SURFACE ENERGY LINES AND THEIR CONCAVE LOWER ENVELOPE FOR A COMPOUND AB

The result: at fixed temperature and pressure, and in equilibrium with bulk AB, the surface energy of each reconstruction is a straight line in μ_A. Its slope is minus the excess of A over B atoms per unit area of surface. The lowest of these lines forms a concave curve, so the excess of A at the stable surface never falls as μ_A rises. The comments below take the statement phrase by phrase.

1. "A surface of the compound AB"

The object is a crystalline slab with two faces, each of area S. It contains N_A atoms of A and N_B atoms of B. The premises are these.

(a) Temperature T and pressure p are fixed, and the lateral dimensions of the slab are those of bulk AB at this T and p.
(b) Bulk AB has the fixed composition 1:1. Its Gibbs energy per AB pair, g, then depends on T and p alone.
(c) The slab is thick enough that its interior is bulk AB and its faces do not influence each other.
(d) A reconstruction i is an atomic arrangement with fixed numbers of A and B atoms per unit area. Both faces carry the same reconstruction and are equivalent by symmetry. Comment 6 lifts this last condition.

By (d), the Gibbs energy G of the slab belongs to a given arrangement of given atoms. It depends on T and p, but not on the chemical potentials of the reservoirs from which the atoms came.

2. "The surface energy"

Let reservoirs supply A atoms at the chemical potential μ_A and B atoms at μ_B. Building the slab raises the Gibbs energy by G and lowers that of the reservoirs by N_A μ_A + N_B μ_B. The net change is the reversible work of making two faces, so per unit area

γ = (G − N_A μ_A − N_B μ_B) / (2S).   (1)

The divisor is the total area of both faces. With S in its place, both γ and its slope would come out twice too large.

Equation (1) also says which reconstruction is stable. If both faces change from i to j, with atoms exchanged with the reservoirs as needed, the Gibbs energy of slab and reservoirs together changes by 2S(γⱼ − γᵢ). At fixed T and p equilibrium minimises this total. The stable reconstruction is therefore the one with the lowest γ, not the one with the lowest G: slabs with different numbers of atoms cannot be ranked by G.

3. "In equilibrium with bulk AB"

Move one A atom and one B atom from the reservoirs into bulk AB. The total Gibbs energy changes by g − μ_A − μ_B. The reverse move changes it by the opposite amount. In equilibrium neither move may lower the total, hence

μ_A + μ_B = g(T, p).   (2)

One chemical potential is left free. At fixed T and p, g is constant, and (2) gives dμ_B = −dμ_A. Every step up in μ_A is an equal step down in μ_B.

4. "Each reconstruction has a constant slope"

Put μ_B = g − μ_A into (1):

2Sγ = G − N_A μ_A − N_B (g − μ_A)
    = G − N_B g − (N_A − N_B) μ_A.

Define the excess of A per unit area,

x = (N_A − N_B) / (2S),   (3)

and the intercept c = (G − N_B g)/(2S). For reconstruction i this reads

γᵢ(μ_A) = cᵢ − xᵢ μ_A,   dγᵢ/dμ_A = −xᵢ.   (4)

Since cᵢ and xᵢ do not contain μ_A, the graph is a straight line. A surface with more A than B slopes downwards, one with more B than A slopes upwards, and a stoichiometric one is flat.

The difference N_A − N_B comes from the constraint (2). If μ_B were held fixed while μ_A moved, (1) would give the slope −N_A/(2S). That number grows with the thickness of the slab, and the path leaves equilibrium with bulk AB.

With μ_B on the horizontal axis the slope changes sign: dγᵢ/dμ_B = +xᵢ, because dμ_A = −dμ_B. A plot against μ_B is the mirror image of the plot against μ_A.

5. "The excess belongs to the surface"

A quantity computed from all atoms of a slab must be shown not to depend on how many bulk layers it has. Add n AB pairs to the interior. By (c), G rises by n g, and N_A and N_B each rise by n. The numerator of (1) changes by

n g − n μ_A − n μ_B = n (g − μ_A − μ_B) = 0,

by (2). So γ is unchanged. The difference N_A − N_B is unchanged as well, and so is x.

The excess has to be compared per unit area, not per reconstruction cell. A cell of four times the area with four times the excess gives the same slope.

6. "If the two faces differ"

Let the upper face carry reconstruction i and the lower face a fixed termination b. The numerator of (1) is then S(γᵢ + γ_b), and one slab gives the sum of two surface energies. Take a second slab with j on top and the same lower face. In the difference γ_b drops out:

S(γᵢ − γⱼ) = (Gᵢ − Gⱼ) − (N_A,ᵢ − N_A,ⱼ) μ_A − (N_B,ᵢ − N_B,ⱼ) μ_B.

With dμ_B = −dμ_A, the slope of γᵢ − γⱼ is −(Dᵢ − Dⱼ)/S, where D = N_A − N_B for the whole slab. This equals −(xᵢ − xⱼ). The divisor is now S, since one face has changed. Differences of γ fix the order of the reconstructions at each μ_A, so the stable phase follows without knowledge of γ_b.

7. "The minimum over reconstructions is concave"

Let γ_min(μ_A) be the smallest of the finitely many values γᵢ(μ_A). Choose two chemical potentials μ₁ and μ₂, a weight w between 0 and 1, and the point between them

μ_w = w μ₁ + (1 − w) μ₂.

Some reconstruction k is lowest at μ_w. Its energy is a straight line, so

γ_min(μ_w) = γₖ(μ_w) = w γₖ(μ₁) + (1 − w) γₖ(μ₂).

At μ₁ and at μ₂ the line k lies at or above the minimum. Therefore

γ_min(μ_w) ≥ w γ_min(μ₁) + (1 − w) γ_min(μ₂).   (5)

This is the definition of a concave function: the curve lies on or above each of its chords. The proof uses straightness and the minimum, and no property of the individual intercepts.

8. "The stable surface can only become richer in A"

This follows from two inequalities, without derivatives. Let i be stable at μ₁ and j at a higher value μ₂. Stability means

γᵢ(μ₁) − γⱼ(μ₁) ≤ 0   and   γⱼ(μ₂) − γᵢ(μ₂) ≤ 0.

Add them and insert (4). The intercepts cancel, and what remains is

−(xⱼ − xᵢ)(μ₂ − μ₁) ≤ 0.

As μ₂ > μ₁, it follows that

xⱼ ≥ xᵢ.   (6)

"Richer" thus refers to the excess x, and "become richer" includes staying equal. The excess can grow by a gain of A atoms or by a loss of B atoms. A complete added AB layer brings in A atoms and leaves x as it was.

The same fact can be read from the curve. On each straight piece the slope of γ_min is −x. Concavity makes the slope fall or stay constant from left to right, so x rises or stays constant.

9. "Where one phase gives way to the next"

Two lines with xᵢ ≠ xⱼ meet where cᵢ − xᵢ μ = cⱼ − xⱼ μ, that is, at

μ* = (cⱼ − cᵢ) / (xⱼ − xᵢ).   (7)

Lines of different slope meet once. Lines of equal slope are parallel or coincide, and μ_A cannot decide between such phases.

Phase i is stable where γᵢ ≤ γⱼ for every j. For xⱼ ≠ xᵢ each of these conditions selects a half-line of μ_A. For xⱼ = xᵢ it selects all values or none. The intersection of such sets is a single interval, possibly empty or a single point. Hence a phase that has been replaced by one of larger excess does not return at a still higher μ_A.

At μ* a fraction f of the area may be covered by j and the rest by i. If boundaries between the domains cost nothing, the mean surface energy is (1 − f)γᵢ + fγⱼ. It lies between the two lines and passes through their crossing for every f. Away from the crossing it is above the lower line whenever both phases are present. A positive boundary energy raises it further. Such a mixture does not lower the envelope.

10. "A third phase of intermediate excess"

Let phases 1 and 2 meet at μ*, with x₁ < x₂, and let phase 3 have x₁ < x₃ < x₂. An intermediate composition does not by itself secure a place on the envelope. Let the energy of phase 3 at μ* lie below the crossing by d, and write v = μ_A − μ*. Measured from the crossing, the three energies are −x₁v, −x₂v and −d − x₃v.

Phase 3 lies below phase 1 when v > −d/(x₃ − x₁), and below phase 2 when v < d/(x₂ − x₃). For d > 0 both conditions hold in a window of width

d/(x₃ − x₁) + d/(x₂ − x₃).   (8)

For d < 0 the lower bound exceeds the upper one and the window is empty. Testing the candidate at the single point μ* therefore decides whether it displaces part of the envelope formed by phases 1 and 2.

11. "At fixed T"

The intercepts contain G and g, which depend on T. So does the crossing μ* in (7). The argument of comment 8 compares the same two lines at μ₁ and at μ₂, and it needs the same T at both points.

If T changes along the way, the conclusion can fail. Start just above μ*, in the phase with the larger excess. Change T so that μ* rises by more than μ_A does, far enough to overtake it. The surface then passes to the phase with the smaller excess although μ_A has risen.

12. "If the composition fluctuates"

Replace the fixed arrangement by patches of area s. Each patch takes one of n reconstructions, independently of its neighbours and without boundary energy. The statistical weight of state i is exp(−sγᵢ/k_BT). With Z the sum of these weights and pᵢ = exp(−sγᵢ/k_BT)/Z, the surface energy is

γ̄ = −(k_BT/s) ln Z.

Differentiation at fixed T gives

dγ̄/dμ_A = −Σ pᵢ xᵢ = −⟨x⟩.

The probabilities change as dpᵢ/dμ_A = (s/k_BT) pᵢ (xᵢ − ⟨x⟩), so

d²γ̄/dμ_A² = −(s/k_BT) (⟨x²⟩ − ⟨x⟩²) ≤ 0.   (9)

The bracket is a variance and cannot be negative. The rounded curve is concave too, and the mean excess does not fall as μ_A rises.

The sharp envelope returns for large patches. Z is at least its largest term and at most n times that term. Hence γ_min − (k_BT/s) ln n ≤ γ̄ ≤ γ_min, and the lower bound tends to γ_min as s grows.

13. "The allowed range of μ_A"

Let g_A and g_B be the Gibbs energies per atom of the bulk elements at the same T and p. If μ_A exceeded g_A, moving atoms from the reservoir into bulk A would lower the total Gibbs energy, and bulk A would form. Its absence in equilibrium requires μ_A ≤ g_A. Likewise μ_B ≤ g_B, and (2) turns this into μ_A ≥ g − g_B.

Define Δμ_A = μ_A − g_A and W = g_A + g_B − g. Then

−W ≤ Δμ_A ≤ 0.   (10)

W is the Gibbs energy released when one AB pair forms from the bulk elements. It is positive if AB is stable against separation into them. The right end of the range is the A-rich limit, the left end the B-rich limit. A crossing outside (10) does not occur in equilibrium without a bulk element.

14. "Counting atoms on ZnSe(001)"

Set A = Zn and B = Se. Along [001] the zinc blende crystal consists of alternating Zn and Se planes with equal densities of sites. The 1×1 surface cell is spanned by (a/2)[110] and (a/2)[11̄0], where a is the lattice constant. These vectors are perpendicular, each of length a/√2, so the cell area is A₁ = a²/2. Each plane has one site in it.

Two model phases are compared.

Se-dimer phase, 2×1: a complete Se plane ends the crystal, and its atoms are paired. Pairing shifts atoms but leaves their number unchanged.
Zn-vacancy phase, c(2×2): half a plane of Zn lies on a complete Se plane.

Both fit into a 2×2 cell, which has four sites per plane. Build a slab from m Zn planes between m + 1 Se planes. The number of planes is odd, so the central one is a plane of atoms. Zinc blende has a fourfold rotation-reflection axis along [001] through each atom. Applied at a central atom, this operation maps the unreconstructed slab onto itself and exchanges its faces. The lower reconstruction is made as the image of the upper one, which makes the faces equivalent as (d) requires.

For the Se-dimer slab N_Zn − N_Se = 4m − 4(m + 1) = −4. The two faces together comprise eight 1×1 cells, so the excess is −1/2 per cell.

For the Zn-vacancy slab each face receives two further Zn atoms per 2×2 cell. Then N_Zn − N_Se = 4m + 4 − 4(m + 1) = 0. The phase has vacancies in its Zn plane, yet it is stoichiometric: the half plane of Zn balances the half Se excess of the termination beneath it.

In terms of (3), x_D = −1/(2A₁) for the dimer phase and x_V = 0 for the vacancy phase. The first line rises with μ_Zn, the second is flat. By (6), if both appear, the dimer phase is on the Zn-poor side.

15. "The two lines in numbers"

The compiled lattice constant of ZnSe at room temperature is a = 5.6676 Å (Albrecht 1997). It gives A₁ = 16.1 Å². The energies belong to a model at the same temperature. At Δμ_Zn = 0 the surface energies per 1×1 cell are assumed to be φ_D = 1.2 eV for the dimer phase and φ_V = 0.6 eV for the vacancy phase. The formation Gibbs energy is assumed to be W = 1.6 eV per ZnSe pair.

From (4), with Δμ_Zn as the variable,

γ_D = (φ_D + Δμ_Zn/2)/A₁,   γ_V = φ_V/A₁.

The dimer line rises by 0.499 J/m² for each eV of Δμ_Zn. Equation (7) places the crossing at

Δμ_Zn* = 2(φ_V − φ_D) = −1.20 eV.

It lies inside the range (10). By (2), the Se chemical potential there is −0.400 eV relative to bulk Se.

Surface energies at three points:

Se-rich limit, Δμ_Zn = −1.60 eV: γ_D = 0.399 J/m², γ_V = 0.599 J/m². The dimer phase is stable.
Crossing, Δμ_Zn = −1.20 eV: γ_D = γ_V = 0.599 J/m². Both phases are stable.
Zn-rich limit, Δμ_Zn = 0: γ_D = 1.20 J/m², γ_V = 0.599 J/m². The vacancy phase is stable.

The dimer phase occupies a window of 0.400 eV, the vacancy phase one of 1.20 eV. Across the boundary the excess rises from −1/2 to 0 per 1×1 cell, as (6) demands.

Concavity can be checked halfway between the limits, at Δμ_Zn = −0.800 eV. The envelope there is 0.599 J/m², while the chord joining its two end points is at 0.499 J/m². The envelope lies above the chord, in agreement with (5).

The surface energy γ of both phases is plotted against Δμ_Zn over the range (10), for a = 5.6676 Å, φ_D = 1.2 eV, φ_V = 0.6 eV and W = 1.6 eV, together with the chord between the end points of the envelope. The lower envelope follows the rising dimer line up to the crossing at Δμ_Zn* = −1.20 eV and the flat vacancy line beyond it. Between its end points it stays above the chord.

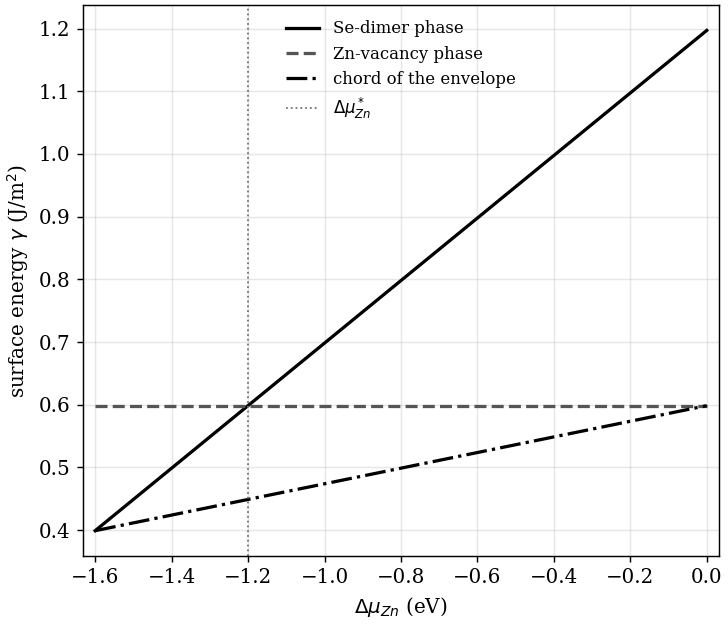

The factor 2 in the crossing has a direct reading. Turning the dimer phase into the vacancy phase takes half a Zn atom per 1×1 cell from the reservoir. The change in surface energy per cell is φ_V − φ_D − Δμ_Zn/2, and it vanishes at Δμ_Zn*. A shift e in the assumed difference φ_V − φ_D therefore moves the boundary by 2e. The position of the boundary is a result of the model energies; the slopes follow from the atom counts and the cell area.